## How much Strehl ratio does a retardance pupil cost?

**Question.** My fused silica projection lens has 3 nm rms stress retardance over its pupil at 248 nm. The light is unpolarised and the aperture is low. How much Strehl ratio do I lose, how does the loss scale with retardance, wavelength and number of elements, and does a uniform part of the retardance count?

---

**Answer.** If none of the retardance is uniform, the second-order loss is 0.144 percent, so the Strehl ratio without other aberrations is 0.99856. A uniform part lowers the loss. The scaling law is

$$1-S\simeq\left(\frac{2\pi w}{\lambda}\right)^2+\left(\frac{\pi\,\Gamma_n}{\lambda}\right)^2 ,$$

where $w$ is the rms wavefront error with its mean removed, and $\Gamma_n$ is the rms retardance with its vector mean removed, both as lengths.

### Premises and conventions

The pupil is uniformly illuminated and lossless. In the low-aperture limit the two transverse field components reach the image without mixing by ray direction. The Strehl ratio $S$ is the total intensity at the fixed nominal image point, divided by its value for a perfect pupil. Angle brackets denote the mean over the pupil area.

At each pupil point the Jones matrix is

$$J=e^{iW}\exp\!\left(-\tfrac{i}{2}\,\mathbf v\cdot\boldsymbol\sigma\right),\qquad |\mathbf v|=\delta=\frac{2\pi\Gamma}{\lambda}.$$

Here $W$ is the mean phase of the two eigenpolarisations and $\delta$ their phase difference, both in radians. The Pauli matrices are ordered $(\sigma_z,\sigma_x,\sigma_y)$. Linear retardance has $\mathbf v=\delta(\cos2\varphi,\sin2\varphi,0)$, where $\varphi$ is the azimuth of the eigenpolarisation with phase $W-\delta/2$. Write

$$\sigma_W^2=\langle W^2\rangle-\langle W\rangle^2,\qquad \sigma_v^2=\langle|\mathbf v|^2\rangle-|\langle\mathbf v\rangle|^2 .$$

Then $w=\lambda\sigma_W/2\pi$ and $\Gamma_n=\lambda\sigma_v/2\pi$.

### What dimensional analysis gives

The lengths in the problem are $\lambda$, the wavefront error, the retardance and the pupil radius. The radius drops out because $S$ contains only means over the pupil. So $S$ depends on $w/\lambda$, $\Gamma_n/\lambda$, the uniform retardance divided by $\lambda$, and the shapes of the maps. A perfect pupil gives the maximum $S=1$, so a smooth expansion about it has no linear term. Dimensional analysis leaves the coefficients open.

### The coefficients

Expanding the exponential gives $J=e^{iW}[\cos(\delta/2)-i\,\hat{\mathbf v}\cdot\boldsymbol\sigma\sin(\delta/2)]$. For unpolarised light $S=\tfrac12\operatorname{Tr}(\langle J\rangle^\dagger\langle J\rangle)$. The Pauli matrices are traceless and orthogonal under the trace, so

$$S=|\langle f\rangle|^2,\qquad f=e^{iW}q,\qquad q=\left(\cos\tfrac{\delta}{2},\ \hat{\mathbf v}\sin\tfrac{\delta}{2}\right).$$

The four-component vector $f$ has unit length everywhere. Hence

$$1-S=\langle|f-\langle f\rangle|^2\rangle .$$

The Strehl loss is the variance of $f$. To first order $f=(1+iW,\ \mathbf v/2)$, which gives

$$\boxed{\,1-S\simeq\sigma_W^2+\tfrac14\sigma_v^2\,}$$

The second-order part of $f$ is $(-W^2/2-|\mathbf v|^2/8,\ iW\mathbf v/2)$. Component by component, its product with the conjugate first-order part is imaginary. The third-order loss therefore vanishes, and corrections start at fourth order.

**The boxed loss is also an upper bound.** For a small change of $W$ and $\mathbf v$,

$$|df|^2=dW^2+\tfrac14\left[dv_\parallel^2+\left(\frac{\sin(\delta/2)}{\delta/2}\right)^2dv_\perp^2\right]\le dW^2+\tfrac14|d\mathbf v|^2,$$

where parallel and perpendicular refer to $\mathbf v$. Integrate along the straight line joining the values of $(W,\mathbf v)$ at two pupil points. The distance between the two vectors $f$ then obeys $|\Delta f|^2\le\Delta W^2+|\Delta\mathbf v|^2/4$. Averaging over all pairs of points, which yields twice each variance, proves $1-S\le\sigma_W^2+\sigma_v^2/4$ for aberrations of any size.

### Retardance amplitude: weak to strong

Take a linear retardance that grows as the square of the normalised pupil radius $\rho$, with an axis that follows the pupil angle $\theta$:

$$\mathbf v=s\sqrt3\,\rho^2(\cos2\theta,\sin2\theta,0).$$

Its mean is zero and its rms is $s$. With $W=0$, the angular integral removes the vector part of $\langle q\rangle$. Setting $u=\rho^2$ leaves

$$S=\left[\int_0^1\cos\frac{\sqrt3\,s\,u}{2}\,du\right]^2=\left[\frac{\sin(\sqrt3 s/2)}{\sqrt3 s/2}\right]^2 .$$

- **Small $s$:** $S=1-s^2/4+s^4/40-\dots$ The correction is a fraction $s^2/10$ of the leading loss.
- **Large $s$:** $S$ oscillates below the envelope $4/(3s^2)$.
- **Crossover:** the second-order loss reaches 1 at $s=2$, or $\Gamma_n=\lambda/\pi$. The first zero of $S$ lies at $\Gamma_n=\lambda/\sqrt3$.

At 248 nm these two lengths are 78.9 nm and 143 nm. The correction term reaches 10 percent of the leading loss at 39.5 nm. At 3 nm, the full formula for this map differs from the second-order loss by a fraction 5.8 × 10⁻⁴ of that loss.

The second-order loss is compared with the full formula for this map as the rms retardance $\Gamma_n$ varies, at $\lambda=$ 248 nm with $W=0$. The two curves are nearly indistinguishable at small retardance, then the second-order law increasingly overestimates the loss. The vertical line marks the retardance at which the correction term reaches 10 percent of the leading loss.

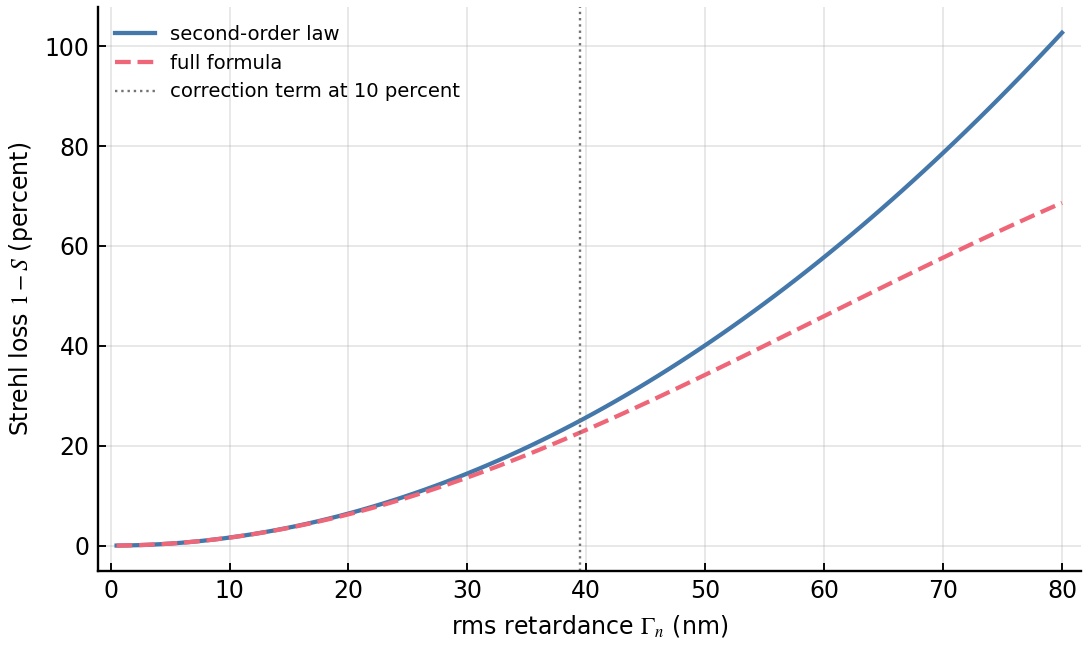

### Wavefront amplitude

For the defocus map $W=a\sqrt3(2\rho^2-1)$, with rms $a$ and no retardance, the same substitution gives

$$S=\left[\frac{\sin(\sqrt3a)}{\sqrt3a}\right]^2=1-a^2+\tfrac25a^4-\dots$$

This is the previous function with $a=s/2$. For large $a$ the envelope is $1/(3a^2)$.

The crossover between wavefront-dominated and retardance-dominated loss follows from the boxed result: $w=\Gamma_n/2$. For $\Gamma_n=$ 3 nm it lies at $w=$ 1.50 nm. Below that wavefront error, retardance contributes more.

### Uniform retardance

If $W=0$ and $\mathbf v$ is uniform, $f$ is constant and $S=1$ whatever the retardance. Now let $\mathbf v=\mathbf v_0+\mathbf u$, with $\langle\mathbf u\rangle=0$ and $\mathbf u$ small. The expression for $|df|^2$ gives

$$1-S\simeq\tfrac14\left[\langle u_\parallel^2\rangle+\left(\frac{\sin(v_0/2)}{v_0/2}\right)^2\langle u_\perp^2\rangle\right].$$

- **Small $v_0$:** the factor on the perpendicular part is $1-v_0^2/12+\dots$, and the boxed result returns.
- **Large $v_0$:** the perpendicular part is suppressed. At one full wave, $v_0=2\pi$, its second-order loss vanishes, since a full-wave retarder acts alike for every axis.
- **Crossover:** the factor falls to one half at a uniform retardance of 110 nm for this wavelength.

There is a second crossover if the quoted rms includes the uniform part $\Gamma_0$. Then $\Gamma_n^2=\Gamma^2-\Gamma_0^2$, and the weak loss halves at $\Gamma_0=\Gamma/\sqrt2$, here 2.12 nm.

### Orientation Zernike terms

Expand linear retardance in vector fields $\mathbf O_j$ normalised by $\langle\mathbf O_j\cdot\mathbf O_k\rangle=\delta_{jk}$, two of which are uniform. Each other field is orthogonal to both uniform fields and so has zero mean. With coefficients $C_j$ in length units,

$$1-S\simeq\sigma_W^2+\frac{\pi^2}{\lambda^2}\sum_{j\ \text{non-uniform}}C_j^2 .$$

The terms add in quadrature, with the uniform terms left out. The map with rms $s$ above is a single term of this basis.

As an example, assume a uniform coefficient of 2 nm and two non-uniform ones of 2 nm and 1 nm. The total rms is 3 nm, yet the retardance loss is 0.0802 percent.

### Degree of polarisation

Let the light have degree of polarisation $P$ and unit Stokes direction $\mathbf s$. For a pure state $\psi$, the loss is the variance of $J\psi$, whose first-order part is $i(W-\mathbf v\cdot\boldsymbol\sigma/2)\psi$. Squaring this and averaging over the states in the beam gives

$$1-S_P\simeq\sigma_W^2+\tfrac14\sigma_v^2-P\,\mathbf s\cdot\left(\langle W\mathbf v\rangle-\langle W\rangle\langle\mathbf v\rangle\right).$$

At $P=0$ the cross term vanishes, so wavefront and retardance losses add. By the Cauchy–Schwarz inequality the cross term is at most $P\sigma_W\sigma_v$, and $\sigma_W\sigma_v\le\sigma_W^2+\sigma_v^2/4$. Polarising the light therefore changes the second-order loss by at most the fraction $P$. For $P=1$ the loss lies between zero and twice its unpolarised value.

### Wavelength, stress and number of elements

At fixed $\Gamma_n$ the retardance loss scales as $\lambda^{-2}$. The same 3 nm at 193 nm would cost 0.238 percent.

If the stress is constant along a path of length $\ell$, then $\Gamma=C\ell\,\Delta p$, with stress-optical coefficient $C$ and principal-stress difference $\Delta p$ across the ray. For a map of fixed shape the loss scales as $(C\ell\,\Delta p/\lambda)^2$. Doubling either the stress or the path quadruples it.

For $N$ elements in series, the first-order retardance vectors add. Let each element have the same non-uniform rms $\Gamma_1$, and let each pair of maps have correlation $r$. Then

$$\Gamma_n^2=N\Gamma_1^2\,[1+(N-1)r].$$

Independent maps give a loss proportional to $N$, and identical maps give $N^2$. The crossover is at $r=1/(N-1)$. For an assumed 20 elements, a total of 3 nm allows 0.671 nm per element if the maps are uncorrelated, and 0.150 nm if they are identical.

### Numbers for the lens

The table uses the second-order law at 248 nm with no uniform retardance, except where the row states otherwise.

| Quantity | Value |
|---|---|
| rms retardance | 0.0760 rad |
| Retardance loss | 0.144 percent |
| Wavefront error with equal loss | 1.50 nm rms |
| Loss if half the mean-square retardance is uniform | 0.0722 percent |
| Retardance that costs 1 percent | 7.89 nm rms |

By the upper bound, no pupil map with 3 nm total rms retardance and $W=0$ can lose more than 0.144 percent under the stated premises.